# Choosing the length of burn-in for a mixed population

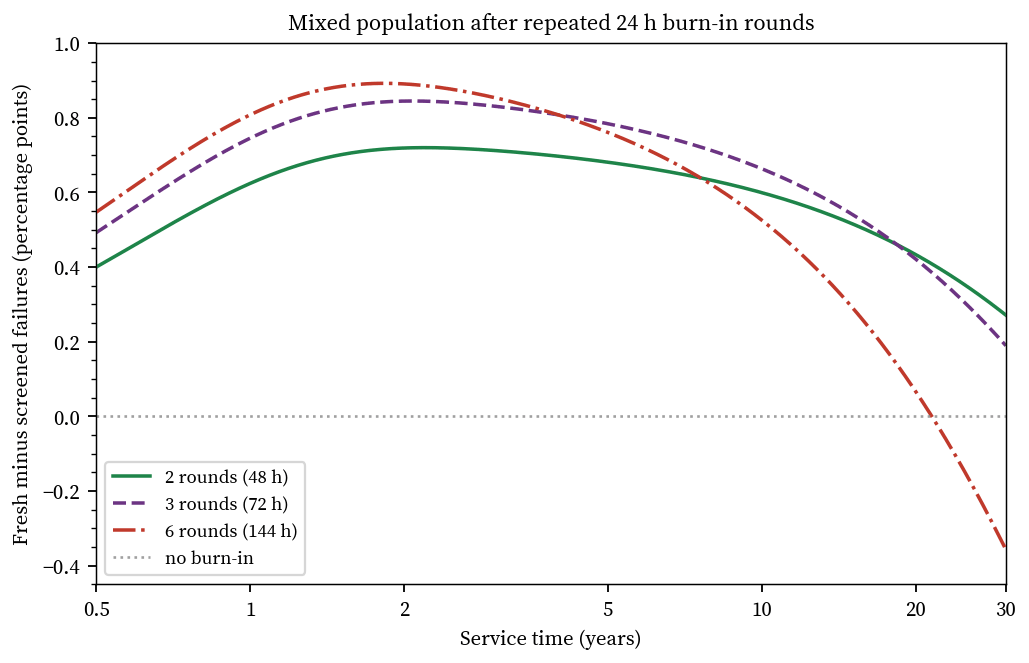

Burn-in is a period of operation under raised stress before shipment; units that fail are discarded. The example is a model calculation for the insulating dielectric between copper lines on a chip, with assumed, typical parameters. One per cent of the units are weak, with a characteristic life of 5000 h in use. The rest last far longer. In both groups the failure rate rises with age, so burn-in leaves every surviving unit worse off. It can still improve the shipped batch by changing its composition.

The vertical axis shows how many failures burn-in avoids among shipped units, so the highest curve marks the best of the three options:

- **Six rounds** suit short service. Few weak units are left to fail early.
- **Three rounds** lead over the middle range, from the red–purple crossing to the purple–green one.
- **Two rounds** are best from there to the end of the axis.

The order changes because the benefit of burn-in is limited while its cost keeps growing. Once the weak units in an unscreened batch have failed, removing them beforehand can bring no further gain. The ageing of the main group, however, costs more with each year of service. Its cumulative hazard is $(t/\eta)^2$, where $t$ is the age and $\eta = 99.7$ years. One 24 h round ages a unit by $b = 0.386$ years of normal use, which adds

$$\frac{2bt}{\eta^2} \approx 0.0078\ \text{percentage points per year of service } t.$$

At a crossing, the extra ageing cost of the longer burn-in equals its extra benefit. The crossings therefore measure how much the added rounds achieve:

| Step | Crossing | Extra benefit (percentage points) |
|---|---|---|
| 2 to 3 rounds | about 18 years | $18 \times 0.0078 \approx 0.14$ |
| 3 to 6 rounds | about 4 years | $4 \times 3 \times 0.0078 \approx 0.09$ |

The third round alone achieves more than the next three together. Each round costs the main group the same ageing, but later rounds find fewer weak units to remove: the fourth brings about 0.06 points, the sixth only about 0.01.

Being overtaken by a shorter burn-in is different from doing harm. Where the red curve meets the dotted line, six rounds have lost their whole advantage over no burn-in; for longer service, the shipped units would have done better unscreened. The other two curves remain above the line throughout the range drawn.

The comparison leaves out units lost at the factory. It also assumes that stress accelerates ageing equally in both groups, and by a factor of about 141. That factor depends strongly on how lifetime is extrapolated with electric field, so the service times at which the options change places are specific to this example.